**Conventions for all comments.** Depth $x$ runs from the gate-oxide interface, $x=0$, to the back face of the silicon film, $x=t_s$. The electron density is $n(x)$, $q$ is the elementary charge, and $Q=q\int_0^{t_s}n\,dx$ is the magnitude of the electron charge per area. Electrons are the film's sole charge, the permittivity $\varepsilon_s$ is uniform, and neither the gate insulator nor the interfaces hold charge. The potential is $\phi_s$ at the front surface, $\phi_b$ at the back face and $\phi_g$ at the gate side of the oxide. The charge centroid is

$$z_c=\frac{\int_0^{t_s}x\,n\,dx}{\int_0^{t_s}n\,dx}.$$

### Comment 1. Beside "$\phi_s-\phi_b=Qz_c/\varepsilon_s$": where the profile went

**Problem 1.** Derive the drop across the film for an arbitrary integrable density $n(x)$. Keep a field $F_b=-\phi'(t_s)$ at the back face, to see what the zero-field condition does.

**Solution.** The electrons carry negative charge, so Poisson's equation reads $\phi''=qn/\varepsilon_s$. Write the drop as an integral of the slope and integrate by parts, with $x$ as the antiderivative of 1:

$$\phi_s-\phi_b=-\int_0^{t_s}\phi'\,dx=-t_s\,\phi'(t_s)+\int_0^{t_s}x\,\phi''\,dx .$$

The boundary term at $x=0$ vanishes because of the factor $x$. Poisson's equation turns the last integral into the first moment of the charge:

$$\phi_s-\phi_b=F_b\,t_s+\frac{q}{\varepsilon_s}\int_0^{t_s}x\,n\,dx=F_b\,t_s+\frac{Qz_c}{\varepsilon_s}.$$

With $F_b=0$ the drop is $Qz_c/\varepsilon_s$. The profile enters through two numbers, its area and its mean depth. A back-face field adds a term that the centroid does not contain.

### Comment 2. Beside "replace the charge by a sheet at $z_c$": what the sheet preserves

**Problem 2.** With $F_b=0$, compare three profiles of equal $Q$: a sheet at $t_s/2$, a uniform density, and $n\propto\sin^2(\pi x/t_s)$. Find the drop across the film and the potential at mid-depth.

**Solution.** All three are symmetric about mid-depth, so $z_c=t_s/2$ and each gives $\phi_s-\phi_b=Qt_s/(2\varepsilon_s)$.

For an interior point, apply Problem 1 to the slab between $x$ and $t_s$. Depths are then counted from $x$:

$$\phi(x)-\phi_b=\frac{q}{\varepsilon_s}\int_x^{t_s}(x'-x)\,n(x')\,dx'.$$

At $x=t_s/2$ this gives

| Profile | $\varepsilon_s[\phi(t_s/2)-\phi_b]/(Qt_s)$ |
|---|---|
| sheet at mid-depth | $0$ |
| sine squared | $\dfrac18-\dfrac1{2\pi^2}$ |
| uniform | $\dfrac18$ |

The sheet therefore preserves the drop between the faces, but not the potential inside the film. An energy level that depends on the interior potential needs more than $z_c$.

### Comment 3. Beside "this adds to the oxide thickness": the series step

**Problem 3.** The gate insulator has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, which also serves as the reference for equivalent oxide thickness. Find the thickness added by the buried charge.

**Solution.** Integrating Poisson's equation from the surface to the zero-field back face gives $-\varepsilon_s\phi'(0)=Q$. No sheet charge sits at the interface, so the displacement in the oxide is also $Q$, and the oxide drop is $Qt_{ox}/\varepsilon_{ox}$. Adding the film drop,

$$\phi_g-\phi_b=\frac{Q}{\varepsilon_{ox}}\left(t_{ox}+\Delta\right),\qquad \Delta=\frac{\varepsilon_{ox}}{\varepsilon_s}\,z_c .$$

An oxide of thickness $t_{ox}+\Delta$, with all electrons at its face, has the same drop at the same $Q$. If $z_c$ does not change with $Q$, differentiation leaves the bracket untouched, so $\Delta$ also describes small changes of charge.

The voltage in this statement is $\phi_g-\phi_b$. It is measured to the zero-field plane, and the next comment connects it to the gate voltage.

### Comment 4. Beside "at fixed centroid": the two terms behind the phrase

**Problem 4.** The film is in equilibrium with grounded source and drain, and $\phi$ is measured from a zero fixed relative to their Fermi level. The gate is a metal, so the gate voltage $V$ differs from $\phi_g$ by a constant. Find $C=dQ/dV$ per area when the centroid may move.

**Solution.** Differentiate $V=\phi_b+Qt_{ox}/\varepsilon_{ox}+Qz_c/\varepsilon_s+\text{const}$ with respect to $Q$:

$$\frac1C=\frac{t_{ox}}{\varepsilon_{ox}}+\frac{z_d}{\varepsilon_s}+\frac{d\phi_b}{dQ},\qquad z_d=\frac{d(Qz_c)}{dQ}=z_c+Q\frac{dz_c}{dQ}.$$

The length $z_d$ has a direct meaning. Since $Qz_c=q\int x\,n\,dx$ and $q\int(\partial n/\partial Q)\,dx=1$,

$$z_d=\frac{\int_0^{t_s}x\,(\partial n/\partial Q)\,dx}{\int_0^{t_s}(\partial n/\partial Q)\,dx}.$$

It is the centroid of the change in electron density, including any shift of the electrons already present. If the centroid moves towards the gate as $Q$ grows, then $z_d<z_c$.

Define $z_b=\varepsilon_s\,d\phi_b/dQ$. The thickness added to the small-signal gate capacitance is

$$\Delta_C=\frac{\varepsilon_{ox}}{\varepsilon_s}(z_d+z_b).$$

A fixed centroid sets $z_d=z_c$. It says nothing about $z_b$, which requires a law that links the electron density to the potential.

### Comment 5. Beside "the centroid of the inversion layer": a film in which it can be computed

**Problem 5.** Let the electrons obey Boltzmann statistics, $n=n_b\,e^{(\phi-\phi_b)/V_T}$ with $V_T=k_BT/q$, and let $F_b=0$. Find $Q$, $z_c$, $z_d$ and $z_b$.

**Solution.** Put $u=(\phi-\phi_b)/V_T$ and $\kappa^2=qn_b/(2\varepsilon_sV_T)$. Poisson's equation becomes $u''=2\kappa^2e^u$, with $u=u'=0$ at $x=t_s$. Its solution is

$$u=-2\ln\cos[\kappa(t_s-x)],$$

because two derivatives give $2\kappa^2/\cos^2[\kappa(t_s-x)]=2\kappa^2e^u$. Let $\beta=\kappa t_s$, with $0<\beta<\pi/2$. The surface slope and the surface value give

$$Q=\frac{2\varepsilon_sV_T}{t_s}\,\beta\tan\beta,\qquad \phi_s-\phi_b=-2V_T\ln\cos\beta .$$

Both factors of $\beta\tan\beta$ rise with $\beta$, so each $Q>0$ has one $\beta$. Problem 1 now supplies the centroid without another integral:

$$\frac{z_c}{t_s}=\frac{\varepsilon_s(\phi_s-\phi_b)}{Qt_s}=\frac{-\ln\cos\beta}{\beta\tan\beta}.$$

For $\beta\to0$ this tends to $1/2$, the uniform profile. For $\beta\to\pi/2$ it tends to zero, since $\cos\beta\,\ln\cos\beta\to0$.

For the differential lengths, use $dQ/d\beta=(2\varepsilon_sV_T/t_s)(\tan\beta+\beta/\cos^2\beta)$. The drop has derivative $2V_T\tan\beta$, hence

$$\frac{z_d}{t_s}=\frac{\sin\beta\cos\beta}{\beta+\sin\beta\cos\beta}.$$

At a fixed Fermi level $n_b\propto e^{\phi_b/V_T}$, while $n_b\propto\beta^2$. So $\phi_b=2V_T\ln\beta+\text{const}$, and

$$\frac{z_b}{t_s}=\frac{\cos^2\beta}{\beta\,(\beta+\sin\beta\cos\beta)}.$$

As $\beta\to0$, $Q\to2\varepsilon_sV_T\beta^2/t_s$ and $z_b\to t_s/(2\beta^2)$, so $d\phi_b/dQ\to V_T/Q$. The centroid settles at $t_s/2$ in this limit, yet the thickness added to $C$ grows without bound.

### Comment 6. Beside "for a thin film, insert $z_c$": the numbers for silicon on insulator

**Problem 6.** A silicon-on-insulator film has $t_s=$ 8 nm, a zero-field back face and a sheet density $Q/q=$ 5 × 10¹² cm$^{-2}$ at 300 K. The gate oxide is 1 nm thick, with an assumed relative permittivity of 3.9. For silicon take the compiled static dielectric constant 11.7 (300 K; Ioffe Institute). Find the added thickness for two model profiles:

- **Rigid:** $n\propto\sin^2(\pi x/t_s)$, with a shape assumed not to change with $Q$.
- **Boltzmann:** the film of Problem 5.

Then find $C$ for the Boltzmann film under a metal gate.

**Solution.** The rigid profile has $z_c=z_d=t_s/2$. For the Boltzmann film, first solve

$$\beta\tan\beta=\frac{Qt_s}{2\varepsilon_sV_T}.$$

The right side is 12.0, which gives $\beta=$ 1.450. The formulas above then yield

| Quantity | Rigid | Boltzmann |
|---|---|---|
| centroid $z_c$ (nm) | 4 | 1.42 |
| drop $Qz_c/\varepsilon_s$ (mV) | 309 | 109 |
| $\Delta=\varepsilon_{ox}z_c/\varepsilon_s$ (nm) | 1.33 | 0.472 |
| centroid of the density change $z_d$ (nm) | 4 | 0.609 |
| $\varepsilon_{ox}z_d/\varepsilon_s$ (nm) | 1.33 | 0.203 |

In the rigid column the third and fifth rows agree: this is the fixed-centroid case, and one added thickness serves both the total charge and its small changes. In the Boltzmann column they differ, because the centroid moves towards the gate as $Q$ grows.

The back-face potential contributes $z_b=$ 0.0509 nm in the Boltzmann film. The complete added thickness is therefore $\Delta_C=$ 0.220 nm, and

$$C=\frac{\varepsilon_{ox}}{t_{ox}+\Delta_C}$$

equals 0.0283 F/m$^2$. Inserting $\Delta$ from the centroid in place of $\Delta_C$ would give 0.0235 F/m$^2$, which is too low for this model. The rigid shape alone fixes no $\phi_b(Q)$, so it determines the capacitance to the zero-field plane but not $C$.

The step from $\Delta$ to $\Delta_C$ is plotted for the Boltzmann film against sheet density, with $t_s=$ 8 nm, 300 K and the two permittivities held fixed. At low density $\Delta_C$ lies far above $\Delta$, because $z_b$ dominates. At high density it falls below $\Delta$ and approaches the contribution of $z_d$ alone.

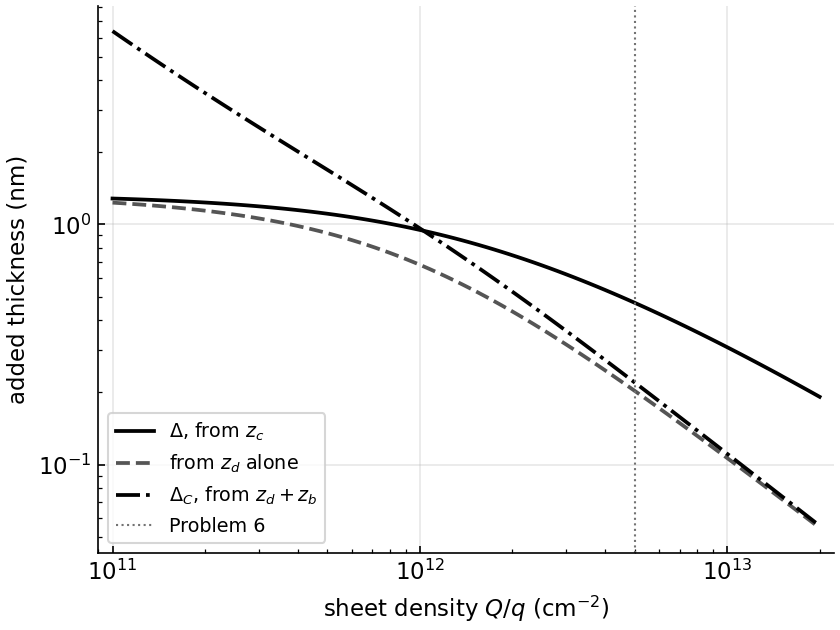

Thus $\Delta=\varepsilon_{ox}z_c/\varepsilon_s$ gives the drop from gate to back face at the stated charge in both models. For the small-signal gate capacitance, the length to insert is $z_d+z_b$.